# Vibrational formation entropy of a vacancy in the classical harmonic limit

## Result

A monatomic crystal in $d$ dimensions is represented by a periodic cell of $N$ atoms. A vacancy leaves $N-1$ atoms in the cell. Let $\omega_j$ be the nonzero angular frequencies of the cell with the vacancy, and let $\omega_g$ be the geometric mean of the nonzero frequencies of the perfect cell. When $k_BT\gg\hbar\omega$ for every mode,

$$
s_f^{(N)}=k_B\sum_{j=1}^{d(N-2)}\ln\frac{\omega_g}{\omega_j}-\frac{d\,k_B}{N}\left[1+\ln\frac{k_BT}{\hbar\omega_g}\right],\qquad u_f^{(N)}=-\frac{d\,k_BT}{N}. \tag{1}
$$

The sum has one perfect-crystal frequency for each defect frequency, so the mode numbers match. It depends neither on temperature nor on the atomic mass. At fixed $T$ the other term of $s_f^{(N)}$ and the vibrational formation energy $u_f^{(N)}$ vanish as $N\to\infty$.

For a chain with nearest-neighbour springs $K$ and a spring $K'>0$ bridging the vacant site, the limit is

$$
s_f=\frac{k_B}{2}\ln\frac{K}{K'} . \tag{2}
$$

## Premises and conventions

1. The potential energy is quadratic in the displacements from the relaxed positions. The force-constant matrix $\Phi$ depends neither on temperature nor on the masses.
2. Both cells are stable: the $d$ uniform translations span the null space of $\Phi$, and all other eigenvalues are positive.
3. The centre of mass is held at rest, so the translations carry no entropy. Configurational and electronic entropy are not part of $s_f$.
4. The removed atom joins a perfect crystal of the same kind. With $S_p$ the entropy of the perfect cell and $S_v$ that of the cell with the vacancy,

$$
s_f^{(N)}=S_v-\frac{N-1}{N}\,S_p , \tag{3}
$$

and $u_f^{(N)}$ is defined in the same way from the vibrational energies.

5. The dynamical matrix is $D=\Phi/m$, with eigenvalues $\omega^2$. A prime on a determinant means the product of the nonzero eigenvalues.

## Proof of the general formula

**One oscillator.** Let $x=\hbar\omega/k_BT$. The levels $\hbar\omega(n+\tfrac12)$ give the partition function $1/[2\sinh(x/2)]$, hence the free energy $F=k_BT\ln[2\sinh(x/2)]$. From $S=-\partial F/\partial T$ and $U=F+TS$,

$$
\frac{S}{k_B}=\frac x2\coth\frac x2-\ln\!\left(2\sinh\frac x2\right),\qquad
\frac{U}{k_BT}=\frac x2\coth\frac x2 .
$$

The series $\frac x2\coth\frac x2=1+\frac{x^2}{12}+O(x^4)$ and $\ln(2\sinh\frac x2)=\ln x+\frac{x^2}{24}+O(x^4)$ give

$$
\frac{S}{k_B}=1-\ln x+\frac{x^2}{24}+O(x^4),\qquad
\frac{U}{k_BT}=1+\frac{x^2}{12}+O(x^4). \tag{4}
$$

The classical limit keeps $S=k_B[1+\ln(k_BT/\hbar\omega)]$ and $U=k_BT$.

**Counting modes.** The perfect cell has $dN-d=d(N-1)$ nonzero modes, and the cell with the vacancy has $d(N-1)-d=d(N-2)$. The weight in (3) turns the first number into

$$
\frac{N-1}{N}\,d(N-1)=d(N-2)+\frac dN . \tag{5}
$$

The two counts therefore differ by $d/N$.

**Entropy and energy.** By the definition of $\omega_g$, the entropy of the perfect cell is $S_p=d(N-1)\,k_B[1+\ln(k_BT/\hbar\omega_g)]$. Inserting this and (5) into (3) gives

$$
\frac{s_f^{(N)}}{k_B}=\sum_{j=1}^{d(N-2)}\left[1+\ln\frac{k_BT}{\hbar\omega_j}\right]-\left[d(N-2)+\frac dN\right]\left[1+\ln\frac{k_BT}{\hbar\omega_g}\right].
$$

In the first $d(N-2)$ pairs the ones and the factors $k_BT/\hbar$ cancel. What remains is (1). The energy $k_BT$ per mode gives $u_f^{(N)}=k_BT\,[d(N-2)-d(N-2)-d/N]$, which is the second part of (1).

**Mass.** Since $D=\Phi/m$, both $\omega_g$ and $\omega_j$ are proportional to $m^{-1/2}$. Their ratio is free of $m$, so the mass enters (1) through the term with the prefactor $1/N$ alone.

**Determinant form.** Choose a reference frequency $\omega_0$ and put $\tilde D=D/\omega_0^2$. Then $\frac12\ln\det{}'\tilde D_p=d(N-1)\ln(\omega_g/\omega_0)$ and $\frac12\ln\det{}'\tilde D_v=\sum_j\ln(\omega_j/\omega_0)$. With (5), equation (1) becomes

$$
\frac{s_f^{(N)}}{k_B}=\frac12\ln\frac{(\det{}'\tilde D_p)^{(N-1)/N}}{\det{}'\tilde D_v}-\frac dN\left[1+\ln\frac{k_BT}{\hbar\omega_0}\right]. \tag{6}
$$

The reference frequency makes the logarithms dimensionless, and it cancels from the sum of the two terms.

## Several elements

The cancellation of masses extends to vacancies, interstitials and antisites in compounds. Let fixed walls replace the periodic boundaries, so that there are no zero modes. Let the defect add $\Delta n_i$ atoms of element $i$ to the host, with $\Delta n_i<0$ for removal. These atoms are exchanged with harmonic crystals of the pure elements, which have $N_i$ atoms and entropy $S_i$, so that $s_f=S_{\rm def}-S_{\rm host}-\sum_i\Delta n_iS_i/N_i$.

For unequal masses $D=M^{-1/2}\Phi M^{-1/2}$, where $M$ is the diagonal mass matrix, and therefore $\det D=\det\Phi/\det M$. In the classical limit the entropy of each crystal contains $-\frac{k_B}{2}\ln\det\Phi$ and, for every atom of mass $m_a$, the term $d\,k_B[1+\ln(k_BT\sqrt{m_a}/\hbar)]$, the logarithms being understood as combined. The defect changes the number of such terms for element $i$ by $\Delta n_i$, and the reservoir term subtracts $\Delta n_i$ of them. Hence

$$
s_f=\frac{k_B}{2}\left[\ln\det\Phi_{\rm host}+\sum_i\frac{\Delta n_i}{N_i}\ln\det\Phi_i-\ln\det\Phi_{\rm def}\right],
$$

which contains neither masses nor temperature. The vibrational energies $d\,k_BT$ per atom cancel by the same count.

## Evaluation for the chain

**Model.** Now $d=1$ and $N\ge4$. The atoms move along a ring. Neighbouring atoms at spacing $a$ are joined by springs $K$ at their natural length. Removing one atom removes two springs. A spring $K'>0$ of natural length $2a$ then joins the two atoms next to the vacant site, so the ring keeps its length and is free of stress. The ring with the vacancy has $N-1$ atoms, $N-2$ springs $K$ and one spring $K'$.

**Lemma.** For a ring of $n\ge3$ atoms with $n-1$ springs $K$ and one spring $K'$,

$$
\det{}'\Phi=n\,K^{\,n-2}\,[K+(n-1)K'] . \tag{7}
$$

*Proof.* The matrix $\Phi$ is symmetric, and its null space is spanned by the vector $\mathbf 1$ with all entries equal to one. Because $\Phi\,\mathrm{adj}\,\Phi=(\det\Phi)\,I=0$, every column of the symmetric matrix $\mathrm{adj}\,\Phi$ is a multiple of $\mathbf 1$. Thus $\mathrm{adj}\,\Phi=\alpha\,\mathbf 1\mathbf 1^{T}$, and all principal minors of order $n-1$ equal $\alpha$. The sum of these minors is the sum of all products of $n-1$ eigenvalues. With one zero eigenvalue, that sum is $\det{}'\Phi$. Hence $\det{}'\Phi=n\alpha$.

To find $\alpha$, delete the row and column of atom $n$, which amounts to setting $u_n=0$. Number the atoms so that the spring $K'$ joins atoms $n$ and 1, and use the extensions $e_j=u_{j+1}-u_j$ for $j=1,\dots,n-1$. The extension of the spring $K'$ is $u_1-u_n=-\sum_je_j$, so the energy is

$$
V=\frac K2\sum_{j=1}^{n-1}e_j^2+\frac{K'}2\Big(\sum_{j=1}^{n-1}e_j\Big)^2 .
$$

The map from $(u_1,\dots,u_{n-1})$ to $(e_1,\dots,e_{n-1})$ is triangular with diagonal entries $-1$. The square of its determinant is 1, so $\alpha=\det(K I+K'\mathbf 1\mathbf 1^{T})$ in $n-1$ dimensions. This matrix has the eigenvalue $K+(n-1)K'$ once, on the vector $\mathbf 1$, and the eigenvalue $K$ on the $n-2$ directions orthogonal to it. Multiplying by $n$ gives (7). $\square$

**Determinants.** Take $\omega_0=\sqrt{K/m}$ and $r=K'/K$. The perfect ring is the case $n=N$, $K'=K$ of (7), and the ring with the vacancy is the case $n=N-1$:

$$
\det{}'\tilde D_p=N^2,\qquad \det{}'\tilde D_v=(N-1)\,[1+(N-2)r] . \tag{8}
$$

**Limit.** Let $\sigma_N$ be the determinant term of (6). With (8),

$$
\sigma_N=\frac{N-1}{N}\ln N-\frac12\ln\{(N-1)[1+(N-2)r]\}.
$$

Taking a factor $N$ out of $N-1$ and a factor $rN$ out of $1+(N-2)r$ gives

$$
\sigma_N=-\frac12\ln r-\frac{\ln N}{N}-\frac12\ln\!\left(1-\frac1N\right)-\frac12\ln\!\left(1+\frac{1-2r}{rN}\right),
$$

and expansion of the last two logarithms yields

$$
\sigma_N=-\frac12\ln r-\frac{\ln N}{N}+\frac{3-1/r}{2N}+O(N^{-2}). \tag{9}
$$

The term $(\ln N)/N$ stems from the factor $N^2$ that the removal of the zero mode leaves in $\det{}'\tilde D_p$. As $N\to\infty$ at fixed $T$ and $r$, equations (6) and (9) give (2). A bridging spring softer than $K$ makes $s_f$ positive, a stiffer one makes it negative, and $K'=K$ makes it zero.

The premise $K'>0$ is needed. At $r=0$ the determinant term is $\frac{N-1}{N}\ln N-\frac12\ln(N-1)$, which grows as $\frac12\ln N$ without limit.

**First quantum correction.** The quadratic terms in (4) involve $\sum\omega^2=\mathrm{tr}\,D$. Each spring contributes twice its constant to $\mathrm{tr}\,\Phi$. Therefore

$$
\mathrm{tr}\,D_v-\frac{N-1}{N}\mathrm{tr}\,D_p=\frac{2[(N-2)K+K']-2(N-1)K}{m}=2\omega_0^2(r-1).
$$

With $\theta=\hbar\omega_0/k_BT$, the corrections of second order in $\theta$ are

$$
\delta s_f=\frac{k_B\theta^2}{12}(r-1),\qquad \delta u_f=\frac{k_BT\,\theta^2}{6}(r-1). \tag{10}
$$

They do not depend on $N$. As $T$ rises, $\delta s_f$ falls as $T^{-2}$ and $\delta u_f$ as $T^{-1}$.

## Numerical illustration

Consider a model chain with assumed mass $m=$ 30 amu, assumed spring constant $K=$ 50 N/m and assumed bridging constant $K'=$ 10 N/m, at $T=$ 1000 K.

**Classical condition.** The reference frequency is $\omega_0=$ 3.17 × 10¹³ rad/s, so $\hbar\omega_0=$ 20.9 meV, while $k_BT=$ 86.2 meV. Their ratio is $\theta=$ 0.242. Since $(u_{j+1}-u_j)^2\le2u_{j+1}^2+2u_j^2$ and $K'<K$, the quadratic form obeys $u^{T}\Phi u\le4K\sum_ju_j^2$ in both rings. No frequency exceeds $2\omega_0$, and $\hbar\omega/k_BT$ is at most 0.484.

**Infinite chain.** With $r=$ 0.200, equation (2) gives

$$
s_f=\frac{k_B}{2}\ln\frac{K}{K'}=0.805\,k_B ,
$$

or 0.0693 meV/K. Because the classical vibrational formation energy vanishes, the vibrational formation free energy is $-Ts_f=$ −69.3 meV. The corresponding Boltzmann factor $\exp(s_f/k_B)=\sqrt{K/K'}$ is 2.24.

**Quantum correction.** Equation (10) gives $\delta s_f=$ −0.00390 $k_B$ and $\delta u_f=$ −0.673 meV.

**Finite cell.** For $N=$ 100 the determinant term is $\sigma_N=$ 0.749. The remaining term of (6) is −0.0242, and the classical entropy of the finite cell is $s_f^{(N)}=$ 0.725 $k_B$. It lies below the infinite-chain value of 0.805 $k_B$.

Finite cells of three sizes are compared with the infinite chain in the figure, which shows the classical formation entropy against $K'$ at fixed $m=$ 30 amu, $K=$ 50 N/m and $T=$ 1000 K. The entropy of the infinite chain keeps rising as the bridging spring softens, whereas that of each finite cell lies below it and levels off. The larger the cell, the softer the spring down to which it follows the limit (2).

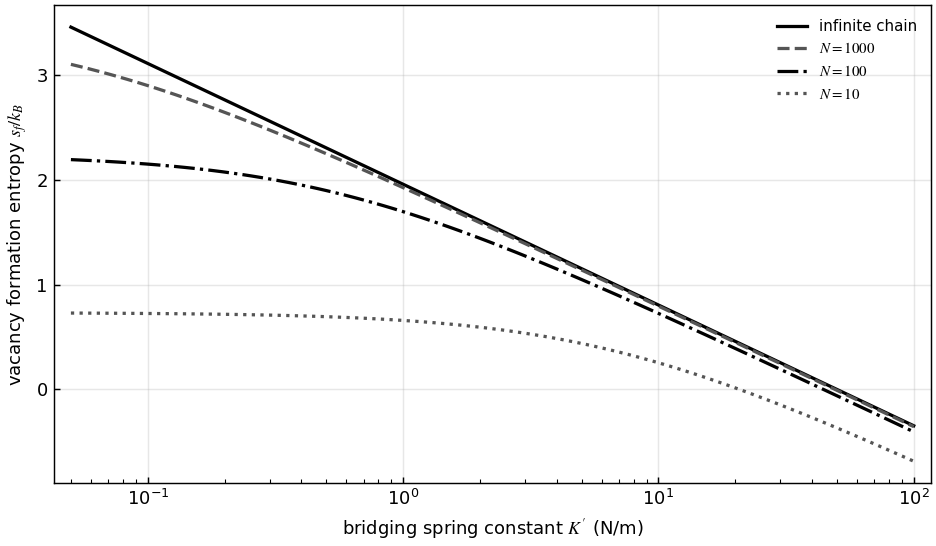

